# Depth noise from random bubble masking

**Lecturer:** Two silicon samples were etched in TMAH for 3600 s, one without and one with surfactant. The readings are made up for this exercise and rounded as data are. The ± values are independent standard uncertainties, and the time is taken as error-free.

| Reading | Without surfactant | With surfactant |
|---|---|---|
| Mean depth $H$ (µm) | 29.1 ± 0.2 | 23.8 ± 0.2 |
| Standard deviation $\sigma$ of depth between sites (µm) | 0.55 ± 0.03 | 0.113 ± 0.006 |
| Time-averaged covered fraction $\theta$ | 0.030 ± 0.002 | 0.0080 ± 0.0006 |
| Bubble footprint $a$ (mm²) | 0.031 ± 0.002 | 0.0079 ± 0.0005 |

Find the unmasked rate $v$, the mean residence time $\bar\tau$ and the attachment rate $\lambda$, in bubbles per area and time.

**Student:** Coverage drops, so the surfactant stops bubbles from attaching. Done?

**Lecturer:** Coverage mixes how often bubbles arrive with how long they stay. We need a model to separate them. Assume:

- Bubbles attach independently and uniformly, stay in place, and stop the etch completely under the footprint.
- Elsewhere the surface recedes at the same $v$, and masking is the sole source of $\sigma$.
- Residence times are independent and exponentially distributed, with $t\gg\bar\tau$.
- Coverage is low, so we neglect overlap and add the masked times.

A given point is covered when a bubble's centre lands in a region of area $a$ around it. The number $N$ of maskings in time $t$ is therefore Poisson distributed with mean $m=\lambda a t$.

**Student:** Then the noise is the Poisson scatter $\sqrt m$ times the depth lost per bubble: $\sigma=v\bar\tau\sqrt m$.

**Lecturer:** That gives every bubble the same residence time. Let $T=\sum_{i=1}^N\tau_i$ be the total masked time. Its variance has two parts, one from the durations and one from the count:

$$\operatorname{Var}T=m\left(\langle\tau^2\rangle-\bar\tau^2\right)+m\bar\tau^2=m\langle\tau^2\rangle .$$

The depth is $v(t-T)$, so

$$\sigma=v\sqrt{\lambda a\langle\tau^2\rangle t},\qquad H=vt(1-\theta),\qquad \theta=\lambda a\bar\tau .$$

For exponential residence times $\langle\tau^2\rangle=2\bar\tau^2$. Inverting,

$$v=\frac{H}{t(1-\theta)},\qquad \bar\tau=\frac{\sigma^2}{2v^2t\,\theta},\qquad \lambda=\frac{\theta}{a\bar\tau}.$$

Your formula would have doubled the inferred $\bar\tau$.

**Student:** But you assumed the factor 2. The data didn't supply it.

**Lecturer:** Correct. Without a distribution, the data give $\langle\tau^2\rangle/\bar\tau=\sigma^2/(v^2t\theta)$. The exponential assumption turns that ratio into $\bar\tau$.

**Student:** And the errors? The covered fraction enters twice, through $v$ and directly.

**Lecturer:** So substitute $v$ before differentiating:

$$\bar\tau=\frac{\sigma^2t(1-\theta)^2}{2H^2\theta},\qquad \lambda=\frac{2H^2\theta^2}{\sigma^2ta(1-\theta)^2}.$$

Write $r_x=u_x/x$ for the relative uncertainty of $x$. Logarithmic derivatives give, to first order in the errors,

$$r_v^2=r_H^2+\left(\frac{\theta}{1-\theta}\right)^2r_\theta^2,$$

$$r_{\bar\tau}^2=4r_\sigma^2+4r_H^2+\left(\frac{1+\theta}{1-\theta}\right)^2r_\theta^2,$$

$$r_\lambda^2=4r_\sigma^2+4r_H^2+\frac{4}{(1-\theta)^2}r_\theta^2+r_a^2.$$

The numbers follow:

| Inferred | Without surfactant | With surfactant |
|---|---|---|
| $v$ (nm/s) | 8.33 ± 0.06 | 6.66 ± 0.06 |
| $\bar\tau$ (s) | 20.2 ± 2.6 | 5.0 ± 0.7 |
| $\lambda$ (mm⁻² s⁻¹) | 0.048 ± 0.009 | 0.203 ± 0.040 |

Both residence times are below one hundredth of $t$, in line with the long-time premise.

**Student:** The attachment rate went *up* with surfactant? That contradicts the lower coverage.

**Lecturer:** The footprints are smaller. What a point on the surface feels is the hit rate $\lambda a=\theta/\bar\tau$: 1.5 and 1.6 hits per 1000 s. Those differ by less than their combined standard uncertainty, whereas the two values of $\lambda$ differ by more than three. Coverage fell by a factor of 3.75, residence time by 4.04. In this model, shorter stays account for the cleaner surface, within the errors.

**Student:** You still neglected overlap. Perhaps that bias is bigger than your error bars.

**Lecturer:** Let bubbles overlap independently, with $\rho=\lambda a\bar\tau$. Then $1-\theta=e^{-\rho}$, and $v$ is unchanged. For two instants separated by $s$, the expected number of bubbles covering the point at either instant is $2\rho-\rho e^{-s/\bar\tau}$. The covariance of being unmasked is thus $(1-\theta)^2\left[\exp(\rho e^{-s/\bar\tau})-1\right]$. Expanding the exponential and integrating over $s$ gives, at long times,

$$\sigma^2=2v^2t\int_0^\infty(1-\theta)^2\left[\exp(\rho e^{-s/\bar\tau})-1\right]ds=2v^2t\,\bar\tau(1-\theta)^2\sum_{k=1}^{\infty}\frac{\rho^k}{k\,k!}.$$

The simple inversion therefore returns $\bar\tau$ multiplied by

$$b=\frac{(1-\theta)^2}{\theta}\sum_{k=1}^{\infty}\frac{\rho^k}{k\,k!}.$$

It reads low by 3.7% without surfactant and 1.0% with it. The relative uncertainties of $\bar\tau$ are 13% and 13%, so the bias is smaller than the error bar in both cases.

The covered fraction $\theta$ is varied here to show the overlap bias $1-b$, with the relative uncertainty of $\bar\tau$ without surfactant, 13%, held fixed as a horizontal line. The bias grows with coverage and crosses that line only well to the right of both measured coverages.

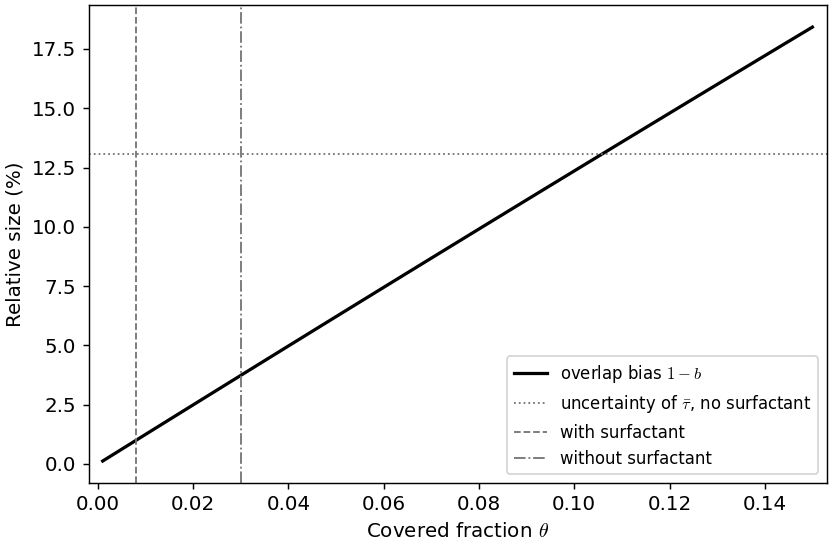

